Problem

A high-χ block copolymer film of thickness h = 15 nm forms upright lamellae of pitch p = 10 nm, with equally wide lines of a mask block and a sacrificial block. It rests on a continuous brush of thickness b = 2 nm, which covers a TiN hard mask of thickness d = 8 nm. The pattern is transferred in two etch steps. Their rates and selectivities are assumed parameters, so the results are those of this model.

Step 1 opens the polymer. The mask block and the brush etch at r = 0.2 nm/s, the sacrificial block etches at Sr with block selectivity S = 3, and TiN does not etch. The step lasts 1 + f times the time needed to uncover the TiN, with overetch f = 0.2.

Step 2 etches the TiN. The mask block and the brush erode at r₂ = 0.1 nm/s, and uncovered TiN etches at σr₂ with mask selectivity σ = 1.5. The step lasts 1 + g times the time needed to clear the TiN, with overetch g = 0.25.

Assume that the lamellae span the film and stay upright, and that etching is vertical, at constant rates independent of the width and depth of the openings.

(a) Find the height and aspect ratio of the polymer lines after step 1.
(b) Find the greatest depth to which they can transfer the pattern into TiN.
(c) Does the polymer mask survive step 2?
(d) Find the least h at the given S, and the least S at the given h, for which it lasts through step 2.

Solution

(a) In the openings the etch crosses the sacrificial block and then the brush, reaching the TiN at

t₀ = h/(Sr) + b/r = 25 s + 10 s = 35 s.

Step 1 lasts t₁ = (1 + f)t₀ = 42 s, during which the mask lines lose

Δ = rt₁ = (1 + f)(h/S + b) = 8.40 nm.

The brush continues beneath each mask line and erodes at the same rate, so the masking column starts at height h + b. The height left is

m = h + b − (1 + f)(h/S + b) = h[1 − (1 + f)/S] − fb,   (1)

provided this is not negative. Here

m = 17 nm − 8.40 nm = 8.60 nm,

made up of h − Δ = 6.60 nm of mask block on 2 nm of brush. The lines are p/2 = 5 nm wide, so their aspect ratio is 2m/p = 1.72.

(b) In step 2 the mask is used up after a time m/r₂ = 86 s. In that time a sufficiently thick TiN layer is etched to the depth

D = σr₂(m/r₂) = σ[h + b − (1 + f)(h/S + b)].   (2)

The greatest transfer depth is therefore D = 1.5 × 8.60 nm = 12.9 nm.

(c) Step 2 lasts t₂ = (1 + g)d/(σr₂) = 66.7 s and consumes a polymer height

m₂ = r₂t₂ = (1 + g)d/σ = 6.67 nm.

The mask survives, with m − m₂ = 1.93 nm to spare.

(d) By equation (1), the requirement m ≥ m₂ reads

h[1 − (1 + f)/S] ≥ m₂ + fb.   (3)

For S ≤ 1 + f the left side is not positive, and no film thickness satisfies it. Here S > 1 + f, so

h_min = (m₂ + fb)/[1 − (1 + f)/S] = 7.07 nm / 0.600 = 11.8 nm.

At the given thickness h > m₂ + fb, and solving (3) for S gives

S_min = (1 + f)h/(h − fb − m₂) = 18 nm / 7.93 nm = 2.27.

Condition (3), taken as an equality, gives the curve of h_min against S, drawn for f = 0.2, b = 2 nm and m₂ = 6.67 nm; the mask survives step 2 on and above it. The curve crosses the given thickness h = 15 nm at S_min = 2.27 and rises steeply as S falls toward 1 + f = 1.20. Raising S brings ever smaller gains, since h_min only approaches m₂ + fb = 7.07 nm from above.

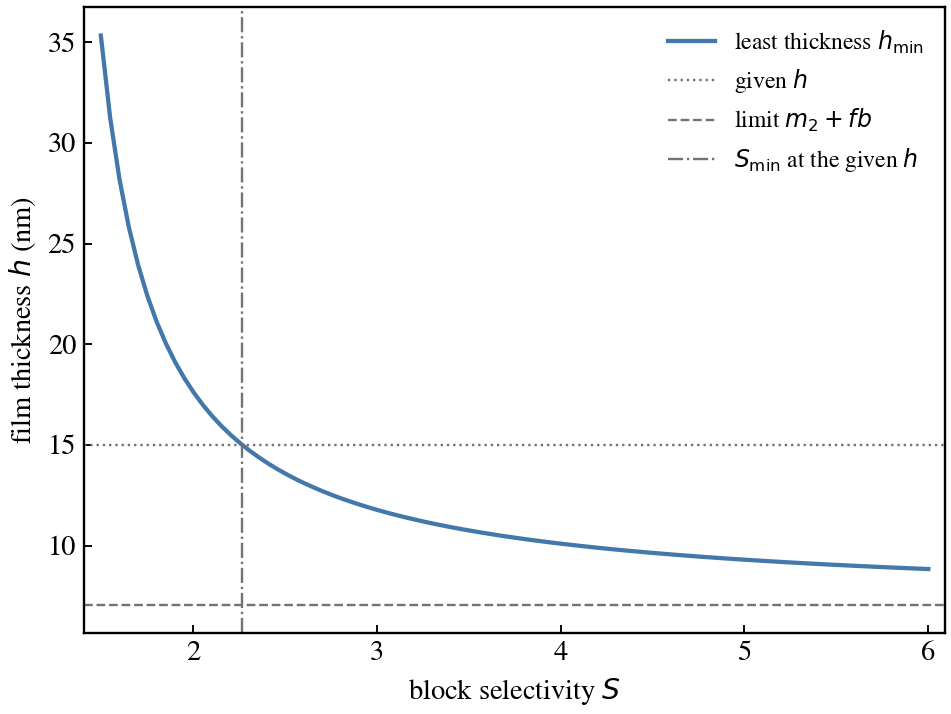

